\section*{Why does my phosphorus marker under nitridation fall below the diffusivity floor?}

\subsection*{Question}

I am testing a method that extracts the interstitial share $f_I$ of phosphorus diffusion in silicon. The test data come from my own model, so I know the answer in advance: I put in an assumed $f_I=0.85$.

Nitridation is modelled as a surface that holds the vacancy concentration at an assumed 5 times its equilibrium value and the interstitial concentration at 1/5 of its equilibrium value. Both defects start at equilibrium in a half-space and diffuse with constant diffusivities $d_I$ and $d_V$. Bulk pair generation and recombination are switched off for this short run. The marker lies at $x=1000$ nm. At the time of the report, the assumed diffusion lengths $\ell=2\sqrt{dt}$ are $\ell_I=10000$ nm and $\ell_V=500$ nm.

The program reports $r=D/D^*=0.399$. The formula for the minimum diffusivity then returns a lower bound on $f_I$ that lies above the value I put in. Which step is wrong?

\subsection*{Answer}

The step that fails is the use of mass action at this early time. Write
\begin{equation}
i=\frac{C_I}{C_I^*},\qquad v=\frac{C_V}{C_V^*},\qquad p=iv,\qquad f_V=1-f_I ,
\end{equation}
where the star marks point-defect equilibrium at the same temperature and Fermi level. Let phosphorus move through interstitials and vacancies, with each contribution proportional to the concentration of its defect. Then
\begin{equation}
r=\frac{D}{D^*}=f_I\,i+f_V\,v .
\end{equation}

\subsubsection*{Wrong attempt: the conclusion of this section is false}

Vacancies are being injected, so set $C_IC_V=C_I^*C_V^*$, that is,
\begin{equation}
i=\frac1v .
\end{equation}
The diffusivity ratio becomes $r=f_I/v+f_Vv$. Its minimum over $v$ lies at $v=\sqrt{f_I/f_V}$, which gives
\begin{equation}
r\ge 2\sqrt{f_If_V}.
\end{equation}
Retardation under vacancy injection selects the branch $f_V<1/2$, so
\begin{equation}
f_I\ge\frac{1+\sqrt{1-r^2}}{2}.
\end{equation}
With $r=0.399$ this gives $f_I\ge 0.958$. \emph{Wrong.}

\subsubsection*{The symptom}

The model contains $f_I=0.85$, which is below the supposed lower bound. Equivalently, the floor for this $f_I$ is $2\sqrt{f_If_V}=0.714$, and the reported $r$ lies under it. The algebra from $i=1/v$ onward is sound, so the premise has to be checked.

\subsubsection*{The faulty line}

The faulty line is $i=1/v$. For the stated initial and surface values, the diffusion equations give
\begin{equation}
i=1-\left(1-\frac1{v_s}\right)\operatorname{erfc}\frac{x}{\ell_I},\qquad
v=1+(v_s-1)\operatorname{erfc}\frac{x}{\ell_V},
\end{equation}
with $v_s=5$. At the marker $i=0.290$ and $v=1.02$, so $p=0.295$ instead of 1. The loss of interstitials has reached the marker, while most of the vacancy rise has not. Phosphorus has lost much of its interstitial contribution without the gain in vacancies that mass action would demand.

\subsubsection*{The mended derivation}

Keep $p$ free. Squaring $r$ and subtracting $4pf_If_V$ leaves a square:
\begin{equation}
r^2-4p f_I f_V=(f_I i-f_V v)^2\ge0
\quad\Longrightarrow\quad
r\ge2\sqrt{p f_I f_V}.
\end{equation}
This inequality allows $f_V$ near 0 or near 1, so the branch needs its own argument. Under vacancy injection $v>i$. If $f_V\ge1/2$, then
\begin{equation}
r=i+f_V(v-i)\ge\frac{i+v}{2}\ge\sqrt{iv}=\sqrt p .
\end{equation}
Hence $r<\sqrt p$ forces $f_V<1/2$, and
\begin{equation}
f_I\ge\frac{1+\sqrt{1-r^2/p}}{2}\qquad(r<\sqrt p).
\end{equation}

Three cases follow.

\begin{enumerate}
\item \textbf{Mass action holds.} Then $p=1$, and the bound in the wrong attempt becomes correct. Exchanging the defects gives the bound for retardation under interstitial injection, $f_I\le(1-\sqrt{1-r^2})/2$.

\item \textbf{The product is known.} Your run has $p=0.295$ and satisfies $r<\sqrt p$. The bound is $f_I\ge 0.839$, which agrees with the input. Since your program knows $i$ and $v$ separately, it can also solve for the share itself:
\begin{equation}
f_I=\frac{v-r}{v-i}.
\end{equation}

\item \textbf{The product is unknown.} Use $i\ge0$ and $v\ge1$ alone:
\begin{equation}
r\ge f_Vv\ge f_V
\quad\Longrightarrow\quad
f_I\ge1-r .
\end{equation}
For your $r$ this is $f_I\ge 0.601$. These premises give no stronger bound when $0<r<1$: any $f_V<r$ reproduces the reading with $v=1$ and $i=(r-f_V)/(1-f_V)$.
\end{enumerate}

\subsubsection*{How large is the error?}

\begin{center}
\begin{tabular}{lcc}
Premise & Lower bound on $f_I$ & Upper bound on $f_V$\\
\hline
$p=1$, false here & 0.958 & 0.0416\\
$p$ from the model & 0.839 & 0.161\\
$i\ge0$, $v\ge1$ & 0.601 & 0.399\\
\end{tabular}
\end{center}

The false lower bound exceeds the input $f_I$ by 0.108. In terms of the vacancy share, the input $f_V=0.150$ is 3.61 times the largest value that the wrong attempt permits. These sizes belong to your model and its assumed parameters.

The sign of the departure from mass action matters. For $p>1$, the inequality $r\ge2\sqrt{pf_If_V}$ implies $r\ge2\sqrt{f_If_V}$, so the old floor survives as a weaker statement. With equal diffusion lengths your model would give, for $u=\operatorname{erfc}(x/\ell)$,
\begin{equation}
p=1+\frac{(v_s-1)^2}{v_s}\,u(1-u)\ge1 .
\end{equation}
The violation in your run therefore requires the unequal diffusion lengths.

\subsubsection*{A check at late time}

As $t\to\infty$, both complementary error functions tend to 1 at the fixed marker depth. Then $v\to v_s$, $i\to1/v_s$ and $p\to1$. The model gives
\begin{equation}
r_\infty=\frac{f_I}{v_s}+f_Vv_s=0.920,
\end{equation}
which lies above the floor of 0.714. Inserting $r_\infty$ into the mass-action bound yields $f_I\ge 0.696$, in agreement with the input.

The approach to this late-time limit is plotted as $r$ against time, together with the mass-action floor and the mended floor, for the marker at $x=1000$ nm with $f_I=0.85$, $v_s=5$ and $\ell_I/\ell_V=20$ held fixed. The ratio $r$ drops below the mass-action floor during the transient, which includes the time of your report, and later rises above it again. It never falls below the mended floor, which follows the changing product $p$.

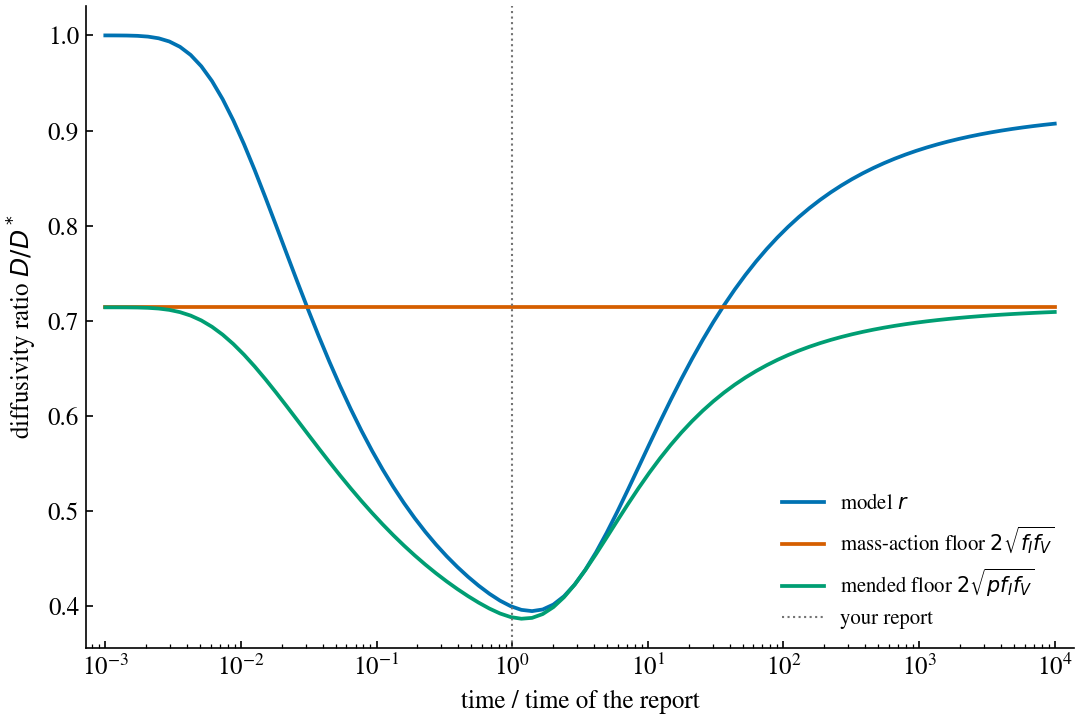

If your extraction uses a time-averaged $r$, apply the mass-action bound to an interval throughout which $p=1$. Averaging $r(t)\ge2\sqrt{f_If_V}$ over that interval preserves the floor. For an interval that includes the early transient, averaging $r(t)\ge f_V$ still gives $f_I\ge1-\bar r$.